Dear colleague,

Your silver wire grows under a meniscus that hangs from a nozzle of radius R = 100 nm, and the question is how it responds when one condition is changed: the gap, the nozzle radius, the angle at the edge of the wire, the pressure, the surface tension, gravity or the pulling speed. I first derive the gap that a wire of given radius requires and the largest gap that permits a wire of constant radius. For each change I then argue the sign and calculate the size.

The model

The wire is vertical and coaxial with the nozzle above it. Its top face is flat, has radius r and lies at z = 0; the nozzle rim lies at z = H. The liquid between them has an axisymmetric surface of radius ρ(z), pinned to the edge of the top face and to the rim. This surface has a uniform tension γ and is in static equilibrium at each instant. Its tilt θ from the vertical is defined by tan θ = ρ′ = dρ/dz, positive where the liquid widens upward, and φ is the value of θ at the wire.

Metal is deposited on the top face, and the side of the wire continues along the tangent to the meniscus. If s is the length grown, then dr/ds = tan φ, so a wire of constant radius requires φ = 0. Until I change them, gravity is left out and Δp, the pressure of the liquid minus that of the gas, is zero. No property of silver enters these premises, and the numbers below belong to the model.

The height limit

The Young–Laplace law reads

1/[ρ√(1 + ρ′²)] − ρ″/(1 + ρ′²)^(3/2) = Δp/γ.   (1)

At Δp = 0 it is solved by the catenoid ρ = a cosh(z/a + w). The radius and tilt at the wire fix a = r cos φ and sinh w = tan φ. For r < R, the condition ρ(H) = R gives

H = a [arccosh(R/a) − w].   (2)

For the tangent meniscus, φ = 0, this becomes

H = r arccosh(R/r).   (3)

With u = H/r we have r = R/cosh u and H = Ru/cosh u. The gap tends to zero both for r → R and for r → 0. Its slope at fixed R is

∂H/∂r = −k,   k = coth u − u.   (4)

Since dk/du = −coth²u, k decreases steadily and passes through zero once, where u tanh u = 1. The root is uₘ = 1.200, and it marks the maximum of H:

Hₘ = 0.663 R,   rₘ = 0.552 R.

No tangent meniscus exists for H > Hₘ. For your nozzle Hₘ = 66.3 nm and rₘ = 55.2 nm.

Each smaller gap admits two radii, a thick one with k > 0 and a thin one with k < 0. To see which of them growth selects, expand (2) to first order about a tangent state, at fixed R:

δH = −k δr − rφ.   (5)

If the gap is held fixed, φ = −k δr/r, and the growth law becomes d(δr)/ds = −k δr/r. A deviation in radius therefore dies away on the thick branch, over a length r/k, and grows on the thin branch.

My reference state is the thick wire at a gap H₀ = 50 nm. It has r₀ = 84.8 nm, u = 0.589, k = 1.30 and r₀/k = 65.3 nm. The unstable solution at the same gap has a radius of 23.5 nm.

Change 1: you widen the gap

A surface that leaves the wire vertically flares outward, and given more height it flares further. The rim stays where it is, so the surface has to start from a smaller radius, and the wire gets thinner. By (1), however, ρ″ = 1/r at the wire: a thinner wire makes the surface flare more sharply, which undoes part of the gain. The radius should thus respond more and more strongly as the gap approaches the limit, where the two effects cancel.

Equation (4) gives δr = −δH/k. For an increase of 5 nm from the reference state this predicts a loss in radius of 3.85 nm. Solving (3) at the new gap gives a loss of 4.38 nm, larger because k falls along the way.

At the limit k vanishes and the second derivative takes over. From du/dr = −(coth u)/r we get ∂²H/∂r² = −(coth³u)/r, which equals −uₘ³/rₘ at the maximum. To leading order the thick branch then follows

r − rₘ = √[2rₘ(Hₘ − H)/uₘ³].

At 1 nm below the limit this puts the radius 8.00 nm above rₘ, and (3) gives 7.91 nm.

If you exceed the limit by the same 1 nm with a wire of radius rₘ, a catenoid still joins wire and rim, but (5) gives it the tilt φ = −δH/rₘ, which is 0.0181 rad inward. The wire then narrows as it grows. Thus Hₘ is the limit of growth at constant radius, and a liquid bridge can exist above it.

Change 2: you fit a wider nozzle

Equation (3) is unchanged when R, H and r are multiplied by a common factor, so Hₘ and rₘ grow in proportion to R. For the wire at fixed gap, think of two steps. First enlarge all three lengths by a small fraction ε, and then close the gap to its old value. The second step thickens the wire, by Change 1, so the wire must gain a larger percentage than the nozzle.

The first step adds εr to the radius, and the second adds εH/k = εru/k. Together they give

δr/r = (1 + u/k) δR/R.

The factor is 1.45 in the reference state. A nozzle of radius 110 nm is wider by 10 %, so the predicted gain in wire radius is 14.5 %. Solving (3) gives r = 96.8 nm, a gain of 14.1 %, and the limit rises to 72.9 nm. In the other direction, the gap of 50 nm becomes the limit itself when the nozzle radius is reduced to 75.4 nm. A narrower nozzle grows no wire of constant radius at that gap.

Change 3: the meniscus meets the wire at an angle

Replace the growth law by dr/ds = tan(φ − φ₀), with a fixed growth angle φ₀. A wire of constant radius now needs φ = φ₀. For positive φ₀ the surface is already heading outward when it leaves the wire. It reaches the radius R at a smaller height, and the limit should fall. A negative angle should raise it.

By (5) the gap at fixed r changes by −rφ₀. Since H is stationary in r at the maximum, the displacement of that maximum contributes nothing at first order, and

δHₘ = −rₘφ₀.

For a finite angle, put U = arccosh(R/a) in (2), so that H = R(U − w)/cosh U with sinh w = tan φ₀. Setting the derivative with respect to U to zero gives

(U − w) tanh U = 1,   largest gap = R/sinh U.

For an assumed angle of 0.2 rad the first-order rule predicts a fall of 11.0 nm. The finite-angle formula gives a fall of 10.5 nm, to 55.8 nm. With the sign of the angle reversed, the limit rises by 11.8 nm, to 78.0 nm.

The gap that keeps the radius constant passes through a single maximum, the height limit, which a positive growth angle lowers and a negative one raises. The curves show (2) against the wire radius at R = 100 nm, with φ = φ₀ equal to zero and to ±0.2 rad. The horizontal line at H₀ = 50 nm cuts the middle curve, that of the tangent meniscus, at the unstable radius of 23.5 nm and at the stable radius r₀ = 84.8 nm.

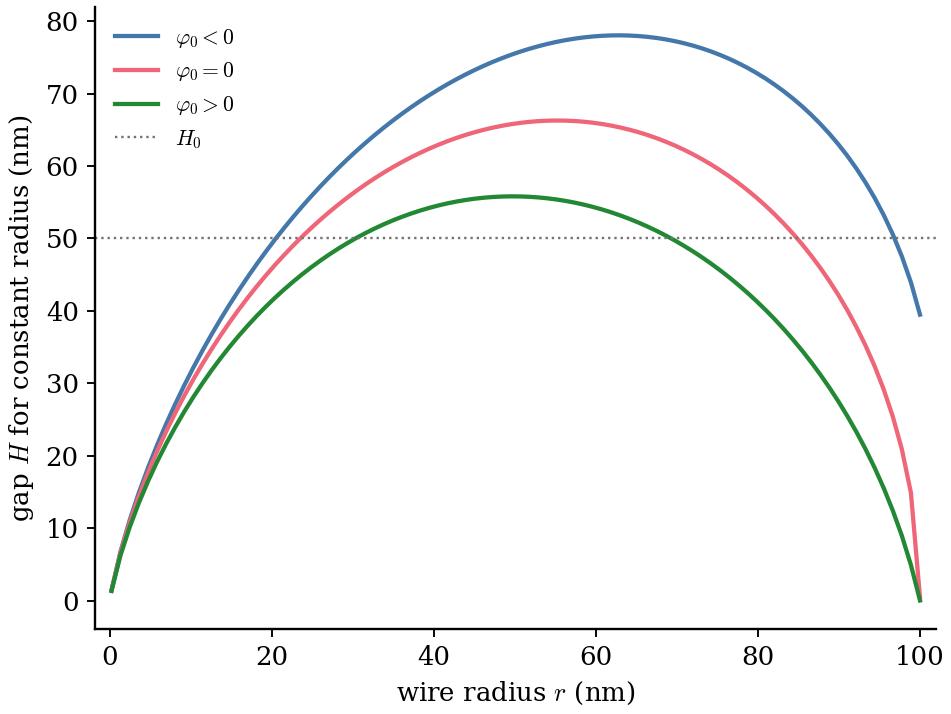

Change 4: you apply pressure to the liquid

Return to φ = 0 and let Δp be uniform and nonzero. At the wire, (1) now gives ρ″ = 1/r − Δp/γ. Overpressure weakens the flare, so the surface needs more height to reach the rim and the limit should rise. Suction should lower it. The relative size is set by the pure number ΔpR/γ.

Multiplying (1) by ρρ′ and integrating from the wire gives

ρ cos θ = c,   c = r + Δp(ρ² − r²)/(2γ).

For a surface that widens all the way to the rim, so that 0 < c < ρ above the wire, we have dz/dρ = cot θ and

H = ∫ c dρ/√(ρ² − c²), from ρ = r to R.   (6)

The derivative of the integrand with respect to c is ρ²/(ρ² − c²)^(3/2). To first order in Δp, and at fixed r, the gap therefore changes by

δH = ∫ (c − r) ρ² dρ/(ρ² − r²)^(3/2), from ρ = r to R.   (7)

Inserting c and substituting ρ = r cosh t turns this into Δp r²/(2γ) times the integral of cosh²t from 0 to u:

δH = Δp r² (u + sinh u cosh u)/(4γ).   (8)

At the maximum u = coth u, so the bracket equals u cosh²u. With r cosh u = R this leaves

δHₘ = uₘ Δp R²/(4γ).   (9)

I assume γ = 0.07 N/m, for which γ/R = 700 kPa. For an overpressure of 50 kPa, (9) predicts a rise of 2.14 nm. Evaluating (6) numerically and following its maximum over r gives a rise of 2.21 nm, and for an equal suction a fall of 2.08 nm.

If you hold the gap at H₀ instead, the radius has to cancel the change (8) through the slope (4), so δr is that change divided by k. The same overpressure thickens the reference wire by 1.31 nm according to this rule, and by 1.28 nm according to (6).

Change 5: an additive lowers the surface tension

Suppose that the additive leaves the pinning and the tangent growth law intact. The tension enters (1) through the ratio Δp/γ. At Δp = 0, therefore, neither the wire radius nor the limit changes at all. At fixed nonzero Δp, halving γ acts like doubling the pressure difference, and the shift of the limit should double to first order.

With an assumed lowered tension of 0.035 N/m and the same 50 kPa, (9) puts the limit 4.28 nm above Hₘ, and (6) puts it 4.56 nm above. An additive that changes the growth angle shifts the limit even at Δp = 0, by Change 3, so a measurement at zero pressure difference separates the two actions.

Change 6: gravity is included

Let the liquid have mass density μ, let the gas be weightless, and keep Δp = 0 at the rim. Below the rim Δp = μg(H − z), with g the acceleration of gravity. This is an overpressure, so the limit should rise.

The first integral of (1) now makes c − r the integral of Δp ρ dρ/γ from the wire outward. It lies between zero and its value for the uniform pressure μgH, and its weight in (7) is positive. By (9), the first-order rise of the limit is then less than uₘμgHₘR²/(4γ). With an assumed density of 1000 kg/m³, g = 9.81 m/s² and γ = 0.07 N/m, this bound is 2.79 × 10⁻⁸ nm, less than a millionth of Hₘ.

Change 7: you pull faster at constant current

Go back to Δp = 0 without gravity, and let the gap adjust itself while the nozzle rises at speed v. At constant current and constant current efficiency, Faraday's law fixes the volume Q of silver deposited per unit time. The top face then rises at ds/dt = Q/(πr²), and

dH/dt = v − Q/(πr²).

Faster pulling first opens the gap. The wider gap thins the wire, and the thinner wire lengthens faster at the same Q until it keeps pace with the nozzle. You should end with a thinner wire and a wider gap.

In a steady state r²v = Q/π. Together with (4) this gives

δr = −r δv/(2v),   δH = kr δv/(2v).

Starting from the reference state, an increase in speed of 10 % is predicted to reduce the radius by 4.24 nm and to widen the gap by 5.51 nm. The unexpanded relations give 3.95 nm and 4.57 nm. The radius reaches rₘ, and the gap Hₘ, when the speed has grown by the factor (r₀/rₘ)² = 2.36.

To see whether the wire settles into such a steady state, divide dH/dt by ds/dt, which gives dH/ds = πr²v/Q − 1. For small deviations at fixed v this is d(δH)/ds = 2δr/r. Equation (5) and the growth law give d(δr)/ds = −(k δr + δH)/r. Eliminating δH leaves

r² d²(δr)/ds² + kr d(δr)/ds + 2δr = 0.

This is an oscillator equation whose damping has the sign of k. For 0 < k² < 8 a disturbance leaves a ripple in the radius along the wire, with wavelength 2πr/√(2 − k²/4) and an amplitude proportional to exp[−ks/(2r)]. In the reference state the wavelength is 424 nm and the amplitude falls by a factor e over 131 nm.

The damping vanishes when the gap reaches Hₘ. At still higher speed (3) has a steady solution with a gap below Hₘ again, but it lies on the thin branch, where k < 0 and disturbances grow. At the current of the reference state, stable growth at constant radius thus requires a speed below 2.36 times the reference speed, and it yields a wire radius between 55.2 nm and 100 nm.

With best wishes.